# Array throughput from four contrast readings

**Student:** These readings were made up for the exercise and rounded like data. They describe two electrostatic columns at $V$ = 10 kV, the second with every column length multiplied by $s=1/2$. Each writes a sinusoidal dose pattern of period $P$ = 100 nm at two currents $I$. The contrast $M$ is relative to that of a sharp beam.

| Column | $s$ | Drift length $L$ (mm) | $I_a$ (µA) | $M_a$ | $I_b$ (µA) | $M_b$ |
|---|---|---|---|---|---|---|
| 1 | 1 | 40 | 1 | 0.678 | 5 | 0.310 |
| 2 | 1/2 | 20 | 1 | 0.742 | 9 | 0.346 |

Each contrast has an independent standard error $\epsilon$ = 0.005, rounding included; the other entries count as error-free. I must find the beam half-angle, the blur at zero current, and the total current of an array as a function of $s$. But why should shrinking help? It packs the electrons closer.

**Lecturer:** It also shortens the time they spend repelling each other, so we need a model of both effects. Assume nonrelativistic electrons of charge $-e$, mass $m$ and speed $v=\sqrt{2eV/m}$. They drift without applied fields over the length $L$, from the last lens to a point focus on the wafer. They arrive as a Poisson stream of line density $\lambda=I/(ev)$, and their slopes uniformly fill a paraxial cone of half-angle $\alpha$. We count the interactions in this drift, evaluate forces along the unperturbed straight paths, and let the axial electron represent all the others. Units are SI.

With the focus a distance $z$ ahead, a neighbour of slope $\theta$ and axial offset $b$ has the paraxial transverse separation $\theta z$. Multiply each transverse velocity kick by the remaining flight time $z/v$ and add. The landing point moves by

$$\Delta=\kappa\int_0^L\frac{\theta z^2\,dz}{(\theta^2z^2+b^2)^{3/2}}=\frac{\kappa\,g(u)}{\theta^2},\qquad u=\frac{b}{\theta L},$$

where

$$\kappa=\frac{e^2}{4\pi\varepsilon_0mv^2}=\frac{e}{8\pi\varepsilon_0V},\qquad g(u)=\operatorname{arsinh}\frac1{|u|}-\frac1{\sqrt{1+u^2}}.$$

**Student:** Can't I just add the variances of all the neighbours?

**Lecturer:** Their mean number in $d\theta\,db$ is $2\lambda\theta\,d\theta\,db/\alpha^2$, and $db=\theta L\,du$. The variance therefore contains $\int\theta^{-2}d\theta$, which diverges at zero. Use the Fourier transform of the landing distribution instead: at $q=2\pi/P$ it is the contrast. Averaging one neighbour's phase factor over azimuth gives the Bessel function $J_0(q\Delta)$. Campbell's theorem for a Poisson process then gives the contrast $\exp(-Y)$, with

$$Y=\frac{2\lambda L}{\alpha^2}\int_{-\infty}^{\infty}du\int_0^\alpha\theta^2\left[1-J_0\!\left(\frac{q\kappa g(u)}{\theta^2}\right)\right]d\theta.\tag{1}$$

The Holtsmark regime is the premise $\sqrt{q\kappa}\ll\alpha$, under which we extend the $\theta$ integral to infinity. Substituting $x=q\kappa g/\theta^2$ yields

$$Y=(qw)^{3/2},\qquad w=\kappa\left(\frac{GH\lambda L}{\alpha^2}\right)^{2/3}.\tag{2}$$

The length $w$ is our measure of Coulomb blur. The constants are $G=\int_{-\infty}^{\infty}g^{3/2}du$ = 2.23 and $H=\int_0^\infty[1-J_0(x)]\,x^{-5/2}dx$ = 0.930.

At fixed voltage and angle, $w$ depends on the product $IL$. Holding $w$ fixed while $L\propto s$ thus allows a current per column proportional to $1/s$. The column pitch also scales with $s$, so a fixed area holds $N=N_1/s^2$ columns, and

$$I_{\rm tot}=NI\propto s^{-3}.$$

**Student:** That is a prediction. My contrasts also contain blur that has nothing to do with current.

**Lecturer:** Model that as an independent Gaussian displacement with standard deviation $\sigma$ per axis. The Fourier transforms multiply, so

$$-\ln M=A+BI,\qquad A=\frac{q^2\sigma^2}{2},\qquad B=\frac{GHL\,(q\kappa)^{3/2}}{ev\,\alpha^2}.$$

Two readings fix the line:

$$B=\frac{\ln(M_a/M_b)}{I_b-I_a},\qquad A=\frac{I_a\ln M_b-I_b\ln M_a}{I_b-I_a}.$$

Then $\sigma=\sqrt{2A}/q$ and $\alpha=[GHL(q\kappa)^{3/2}/(evB)]^{1/2}$. The slope determines the combination $L/\alpha^2$, so finding $\alpha$ requires the known length.

**Student:** And how much of that survives the reading errors?

**Lecturer:** Write $\delta$ for a standard error and propagate to first order. Each $\ln M$ has the error $\eta=\epsilon/M$. Both $A$ and $B$ are linear in these independent logarithms, so

$$r\equiv\frac{\delta B}{B}=\frac{\sqrt{\eta_a^2+\eta_b^2}}{\ln(M_a/M_b)},\qquad \delta A=\frac{\sqrt{I_b^2\eta_a^2+I_a^2\eta_b^2}}{I_b-I_a}.$$

Differentiating the two square roots gives $\delta\alpha/\alpha=r/2$ and $\delta\sigma=\delta A/(q^2\sigma)$. The model's parameters come out as follows.

| Column | $B$ (1/µA) | $r$ (%) | $\alpha$ (rad) | $\sigma$ (nm) |
|---|---|---|---|---|
| 1 | 0.196 | 2.3 | 0.0207 ± 0.0002 | 9.89 ± 0.26 |
| 2 | 0.0954 | 2.1 | 0.0210 ± 0.0002 | 10.14 ± 0.19 |

The two values of $\sigma$ agree within their combined error.

**Student:** You drew a line through two points. That tests nothing.

**Lecturer:** It leaves the linearity in current untested, but comparing the columns tests the scaling. Write $B\propto s^p$ with $p$ free. At fixed $Y$ the current per column is $Y/B$, so $I_{\rm tot}\propto s^{-(2+p)}$. The two slopes come from separate readings, hence

$$p=\frac{\ln(B_1/B_2)}{\ln2},\qquad \delta p=\frac{\sqrt{r_1^2+r_2^2}}{\ln2}.$$

We find $p$ = 1.037 ± 0.044. The throughput exponent $2+p$ = 3.037 lies within one standard error of 3. Since $p-1=2\ln(\alpha_2/\alpha_1)/\ln2$, comparing the two angles is this same test over again.

**Student:** I still object to extending the integral. You counted electrons outside the cone, and they don't exist.

**Lecturer:** Then bound their contribution. Since $1-J_0(x)\le x^2/4$, the slopes beyond $\alpha$ add at most $\lambda L(q\kappa)^2G_2/(2\alpha^3)$ to $Y$, where $G_2=\int_{-\infty}^{\infty}g^2du$ = 3.14. As a fraction of the $Y$ in (2), that is

$$f=\frac{G_2\sqrt{q\kappa}}{2GH\alpha},$$

or 7.8% for column 1. To first order in $f$, the true angle lies below the fitted one by at most $f/2$, or 3.9%. That bound exceeds the statistical error of 1.1%, so quote both.

The scaling is unaffected. Equation (1), with the finite cone, is already proportional to $\lambda L$ at fixed $V$, $\alpha$ and $q$. The allowed current is also unaffected, because we take it directly from the measured slope.

**Student:** Then size an array. Let $N_1$ = 64, and allow a Coulomb loss $Y_*=1/2$, which by (2) means $w$ = 10.0 nm. What do I get at $s=1/4$, where I have no readings?

**Lecturer:** Use $I_{\rm tot}=N_1Y_*/[s^2B(s)]$. With $t=\log_2(1/s)$, the power law through both slopes is

$$\ln B(s)=(1-t)\ln B_1+t\ln B_2,$$

and so

$$\frac{\delta I_{\rm tot}}{I_{\rm tot}}=\sqrt{(1-t)^2r_1^2+t^2r_2^2}.$$

| $s$ | Columns | Current per column (µA) | $I_{\rm tot}$ (mA) |
|---|---|---|---|
| 1 | 64 | 2.56 | 0.164 ± 0.004 |
| 1/2 | 256 | 5.24 | 1.34 ± 0.03 |
| 1/4 | 1024 | 10.8 | 11.0 ± 0.5 |

**Student:** The last relative error is 4.8%, more than twice the first.

**Lecturer:** That comes from extrapolating with $p$ free. If you accept a common angle, the model fixes $p=1$, and each column estimates the same constant $K=B/s$. Average the two values of $\ln K$ with weights $1/r_1^2$ and $1/r_2^2$. This gives $K$ = 0.193 per µA and

$$I_{\rm tot}=\frac{N_1Y_*}{K\,s^3},\qquad \frac{\delta I_{\rm tot}}{I_{\rm tot}}=\left(\frac1{r_1^2}+\frac1{r_2^2}\right)^{-1/2}.$$

The relative error is now 1.5% at every $s$, and the total at $s=1/4$ is 10.6 ± 0.2 mA.

The length scale $s$ runs from $1/8$ to 1 in the plot of $s^3I_{\rm tot}$, with $N_1$ = 64 and $Y_*=1/2$ held fixed, so the common-angle law $I_{\rm tot}\propto s^{-3}$ is a horizontal line. The estimate with $p$ free passes through the values for both columns, and its error band is narrowest between them and widens as we extrapolate below $s=1/2$. The horizontal line stays inside that band throughout.

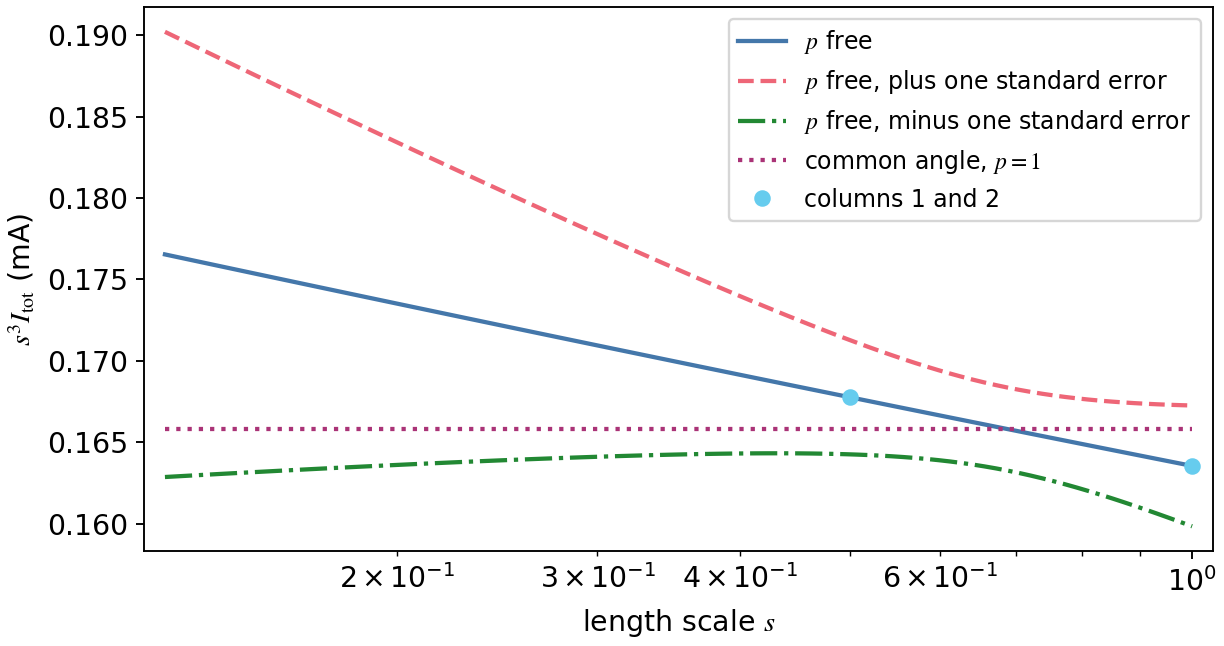

**Student:** So halving every length makes the array eight times faster?

**Lecturer:** At fixed dose and exposed area, the beam-on time is inversely proportional to $I_{\rm tot}$, so it falls eightfold. The premises are straight-path interactions in the drift, fixed voltage, angle and blur, a pitch proportional to $s$, and sources that deliver the allowed current.